# Inferring the resistivities of an epitaxial substrate from surface voltages

Coupling between two circuit blocks on an n-type layer over higher-resistivity n-type silicon depends on two resistivities and one thickness. This tutorial infers the two resistivities from surface voltages, carries the data errors through, and uses the result to predict a coupling impedance.

## The readings

Four small contacts stand on a line at equal spacing $s$. A direct current $I$ = 0.1 mA enters at the first contact and leaves at the fourth. The reading $U$ is the potential of the second contact minus that of the third. The layer thickness is $d$ = 5 µm with a standard error of 0.1 µm, and the temperature is 300 K.

The following readings are made for the exercise and rounded as data are.

| Reading | Spacing $s$ (µm) | Voltage $U$ (mV) | Use |
|---|---:|---:|---|
| 1 | 5 | 21.8 | inference |
| 2 | 40 | 10.7 | inference |
| 3 | 15 | 15.9 | check |

Each voltage has an independent relative standard error of 1 %, rounding included. The spacings and the current are taken as free of error. Wanted are the layer resistivity $\rho_1$ and the substrate resistivity $\rho_2$.

## Premises of the model

The layer occupies $0<z<d$, and the substrate fills $z>d$. Both extend without limit sideways. Each has a uniform, isotropic resistivity, which changes abruptly at $z=d$. The contacts are points, and no current crosses the surface between them.

Let $V$ be the shift of the electron electrochemical potential from equilibrium, divided by $-q$, where $q$ is the elementary charge. The current density is $-\nabla V/\rho$. The built-in potential step between the two n-type regions belongs to equilibrium and so does not enter $V$. With no interface resistance, $V$ and the normal current density are continuous at $z=d$.

## From one point current to an image series

Let a current $I$ enter at the origin and leave at infinity, where $V=0$. In the layer, Laplace's equation allows

$$
V=\frac{\rho_1 I}{2\pi}\int_0^\infty J_0(kr)\left[e^{-kz}+A(k)\left(e^{kz}+e^{-kz}\right)\right]dk .
$$

The first term integrates to $1/\sqrt{r^2+z^2}$ and carries the injected current. The second has zero slope at $z=0$, so it adds no surface current. In the substrate the bracket becomes $B(k)e^{-kz}$.

With $p=e^{-2kd}$, the two continuity conditions, each multiplied by $e^{-kd}$, are

$$
p+A(1+p)=Bp,\qquad \frac{p-A(1-p)}{\rho_1}=\frac{Bp}{\rho_2}.
$$

Eliminating $B$ gives

$$
A=\frac{\Gamma p}{1-\Gamma p},\qquad \Gamma=\frac{\rho_2-\rho_1}{\rho_2+\rho_1}.
$$

Since $|\Gamma|<1$, the bracket at $z=0$ expands as

$$
\frac{1+\Gamma p}{1-\Gamma p}=1+2\sum_{n=1}^{\infty}\Gamma^n e^{-2nkd}.
$$

The integral $\int_0^\infty J_0(kr)e^{-2nkd}\,dk=1/\sqrt{r^2+4n^2d^2}$ then yields

$$
V(r)=\frac{\rho_1 I}{2\pi}\left[\frac1r+2\sum_{n=1}^{\infty}\frac{\Gamma^n}{\sqrt{r^2+4n^2d^2}}\right].
$$

Term $n$ is the potential of an image pair at heights $\pm 2nd$. For a more resistive substrate, $0<\Gamma<1$ and all images have the sign of the source.

## From the series to the four-contact reading

Let $\ell$ be twice the spacing $s$. By superposition, the second contact has potential $V(s)-V(\ell)$ and the third has the opposite value. Hence $U=2[V(s)-V(\ell)]$. With $a=s/d$,

$$
U=\frac{\rho_1 I}{2\pi s}F(a,\Gamma),\qquad
F=1+4\sum_{n=1}^{\infty}\Gamma^n g\!\left(\frac{2n}{a}\right),
$$

$$
g(u)=\frac1{\sqrt{1+u^2}}-\frac1{\sqrt{4+u^2}} .
$$

It helps to form the apparent resistivity $\rho_a=2\pi sU/I=\rho_1F$. As $a\to0$, every $g$ tends to zero and $\rho_a\to\rho_1$. As $a\to\infty$, every $g$ tends to $1/2$, so $F\to(1+\Gamma)/(1-\Gamma)$ and $\rho_a\to\rho_2$.

In order of increasing spacing, the readings give $\rho_a$ = 0.685, 1.50 and 2.69 Ω cm. The rise agrees in sign with a more resistive substrate. These values are not yet $\rho_1$ and $\rho_2$, because the spacings are finite multiples of $d$.

## One equation for the contrast

Dividing reading 2 by reading 1 removes $\rho_1$ and $I$:

$$
Q=\frac{s_2U_2}{s_1U_1}=\frac{F(a_2,\Gamma)}{F(a_1,\Gamma)} .
$$

The data give $Q$ = 3.927. Before solving, we show that at most one $\Gamma$ between 0 and 1 fits.

Write $F(a_i,\Gamma)=\sum_{n\ge0}c_n(a_i)\Gamma^n$, with $c_0=1$ and $c_n=4g(2n/a_i)$ for $n\ge1$. Define

$$
M_i=\frac{\partial\ln F(a_i,\Gamma)}{\partial\ln\Gamma}
=\frac{\sum_n n\,c_n(a_i)\Gamma^n}{\sum_n c_n(a_i)\Gamma^n}.
$$

Thus $M_i$ is the mean image order in reading $i$, with the series terms as weights. It follows that $d\ln Q/d\ln\Gamma=M_2-M_1$, so we need the sign of this difference.

Direct differentiation of $g$ gives

$$
h(u)=-\frac{d\ln g}{d\ln u}
=u^2\left[\frac1{1+u^2}+\frac1{\sqrt{(1+u^2)(4+u^2)}}+\frac1{4+u^2}\right].
$$

Each of the three terms increases with $u$, so $h$ does too. Now compare the weights through $q_n=c_n(a_2)/c_n(a_1)$, where $a_2>a_1$:

- $q_0=1$, and $q_1>1$ because $g$ decreases with $u$.
- For $n\ge1$, treating $n$ as continuous gives $d\ln q_n/d\ln n=h(2n/a_1)-h(2n/a_2)>0$.

The factor $q_n$ therefore increases with $n$. Reweighting by an increasing factor raises the mean of $n$: the change equals the covariance of $n$ and $q_n$ divided by the mean of $q_n$, and the covariance of two increasing functions is positive. Hence $M_2>M_1$, $Q$ increases with $\Gamma$, and the solution is unique.

## Solving for the resistivities

Since $0<g<1/2$, stopping the sum for $F$ after $N$ terms leaves a remainder below $2\Gamma^{N+1}/(1-\Gamma)$. We take $N$ = 120. Solving the equation for $Q$ gives

$$
\Gamma=0.800.
$$

The remainder bound at this root is 2.0 × 10⁻¹¹. Reading 1 then fixes the scale, and the definition of $\Gamma$ gives the substrate value:

$$
\rho_1=\frac{2\pi s_1U_1}{I\,F(a_1,\Gamma)},\qquad
\rho_2=\rho_1\frac{1+\Gamma}{1-\Gamma}.
$$

The results are $\rho_1$ = 0.500 Ω cm and $\rho_2$ = 4.51 Ω cm. The longest spacing alone would have suggested 2.69 Ω cm for the substrate. The image series corrects that apparent value.

## How errors carry through

Let $\eta_1,\eta_2$ be small relative errors in $U_1,U_2$, and let $\delta$ be the relative error in the thickness used for the inference. We also need the thickness response of each reading,

$$
D_i=-\frac{\partial\ln F(a_i,\Gamma)}{\partial\ln d}
=\frac{4}{F(a_i,\Gamma)}\sum_{n=1}^{\infty}\Gamma^n g(u_n)h(u_n),\qquad u_n=\frac{2n}{a_i}.
$$

To first order, the logarithm of the reading equation becomes

$$
\delta\ln\rho_1+M_i\,\delta\ln\Gamma=\eta_i+D_i\delta,\qquad i=1,2 .
$$

The left side is a straight line in $M$, known at the two points $M_1$ and $M_2$. One formula therefore serves for every quantity of the form $Y=\rho_1y(\Gamma,d)$. Define $M_Y=\partial\ln y/\partial\ln\Gamma$ and $D_Y=-\partial\ln y/\partial\ln d$. Interpolating or extrapolating the line to $M_Y$ gives

$$
\delta\ln Y=w_1\eta_1+w_2\eta_2+w_d\delta,
$$

$$
w_1=\frac{M_2-M_Y}{M_2-M_1},\qquad
w_2=\frac{M_Y-M_1}{M_2-M_1},\qquad
w_d=w_1D_1+w_2D_2-D_Y .
$$

For independent errors with relative standard deviations $\sigma_U$ for each voltage and $\sigma_d$ for the thickness,

$$
\sigma_Y=\sqrt{(w_1^2+w_2^2)\sigma_U^2+w_d^2\sigma_d^2}.
$$

For the layer, $M_Y=D_Y=0$. For the substrate, differentiating $(1+\Gamma)/(1-\Gamma)$ gives $M_Y=2\Gamma/(1-\Gamma^2)$ and $D_Y=0$. The data have $M_1$ = 0.349 and $M_2$ = 2.25, with $D_1$ = 0.560 and $D_2$ = 0.484.

| Quantity $Y$ | $M_Y$ | $w_1$ | $w_2$ | $w_d$ | $\sigma_Y$ (%) |
|---|---:|---:|---:|---:|---:|
| $\rho_1$ | 0 | 1.18 | −0.183 | 0.574 | 1.7 |
| $\rho_2$ | 4.45 | −1.15 | 2.15 | 0.397 | 2.6 |

The inferred values with standard errors are therefore

- $\rho_1$ = 0.500 ± 0.008 Ω cm,
- $\rho_2$ = 4.51 ± 0.12 Ω cm.

Two consequences follow from the weights. First, $w_1+w_2=1$, so a voltage-scale error common to both readings passes into either resistivity with factor 1. Second, the substrate has $M_Y>M_2$: its resistivity is an extrapolation beyond the longer-spaced reading. Its $w_1$ is therefore negative and its $w_2$ exceeds 1, so independent voltage errors are amplified.

## Testing the model with the third reading

The third reading was not used in the inference. Its prediction is

$$
U_3^{\rm pred}=\frac{\rho_1I}{2\pi s_3}F(a_3,\Gamma),
$$

which equals 15.8 mV, against the recorded 15.9 mV.

The error formula applies with $M_Y=M_3$ and $D_Y=D_3$. Here $M_3$ = 1.19 lies between $M_1$ and $M_2$, so the prediction is an interpolation. The independent error of reading 3 adds another $\sigma_U^2$ under the root. The relative standard error of the difference is then 1.3 %, while the observed relative difference is 0.66 %. The third reading is thus consistent with the two-layer model within one standard error.

The apparent resistivity climbs from $\rho_1$ towards $\rho_2$ as the contact spacing grows, and the check reading lies close to the curve fixed by the other two. At the longest measured spacing, 40 µm, the curve is still well below $\rho_2$, which is why the substrate value has to be extrapolated. Plotted is $\rho_a=\rho_1F(s/d,\Gamma)$ against $s$, with the thickness held at $d$ = 5 µm and the resistivities at their inferred values, $\rho_1$ = 0.500 Ω cm and $\rho_2$ = 4.51 Ω cm.

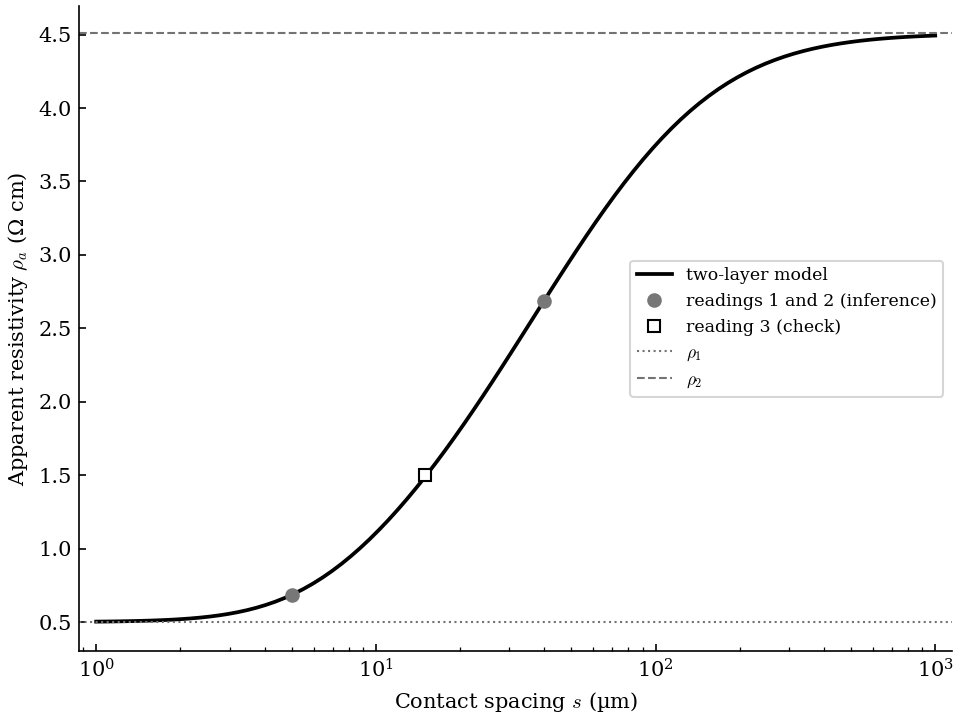

## From resistivities to circuit coupling

Consider a noise current injected at one point contact and returned far away. A sensitive node lies at distance $r$ = 100 µm. Its direct-current transfer resistance is

$$
Z_0=\frac{V(r)}{I}=\frac{\rho_1}{2\pi r}S,\qquad
S=1+2\sum_{n=1}^{\infty}\frac{\Gamma^n}{\sqrt{1+(2nd/r)^2}} .
$$

The inferred parameters give $Z_0$ = 64.3 Ω. A uniform substrate of resistivity $\rho_1$ would give 7.96 Ω, so the images raise the coupling by the factor $S$ = 8.08.

The errors of $\rho_1$ and $\rho_2$ stem from the same readings and must not be combined as if independent. The weights handle this directly. With $u_n=2nd/r$, the required derivatives are

$$
M_Y=\frac{2}{S}\sum_{n=1}^{\infty}\frac{n\Gamma^n}{\sqrt{1+u_n^2}},\qquad
D_Y=\frac{2}{S}\sum_{n=1}^{\infty}\frac{\Gamma^n u_n^2}{(1+u_n^2)^{3/2}} .
$$

They give a relative standard error of 2.1 % for $Z_0$.

### The same coupling at radio frequency

Use the time factor $e^{i\omega t}$ and let both regions have relative permittivity $\varepsilon_r$ = 11.7, the compiled static value for silicon at 300 K (Ioffe Institute). Assume that the field derives from a potential, that carrier densities stay at equilibrium, and that no displacement current crosses the free surface. The electrostatic potential shift then equals $V$.

The sum of conduction and displacement current is continuous, so each conductivity $1/\rho_j$ becomes $1/\rho_j+i\omega\varepsilon_r\varepsilon_0$. With $\tau_j=\varepsilon_r\varepsilon_0\rho_j$, the replacements are

$$
\rho_j\to\frac{\rho_j}{1+i\omega\tau_j},\qquad
\Gamma\to\Gamma_\omega=\frac{\rho_2/\rho_1-1}{\rho_2/\rho_1+1+2i\omega\tau_2}.
$$

For positive resistivities $|\Gamma_\omega|<1$, so the image series still converges. The transfer impedance is

$$
Z(\omega)=\frac{\rho_1}{2\pi r(1+i\omega\tau_1)}
\left[1+2\sum_{n=1}^{\infty}\frac{\Gamma_\omega^n}{\sqrt{1+(2nd/r)^2}}\right].
$$

At 5 GHz, $\omega\tau_1$ = 0.0163 and $\omega\tau_2$ = 0.147. The impedance has magnitude 63.8 Ω and phase −7.25°. The negative phase means that the node voltage lags the injected current. 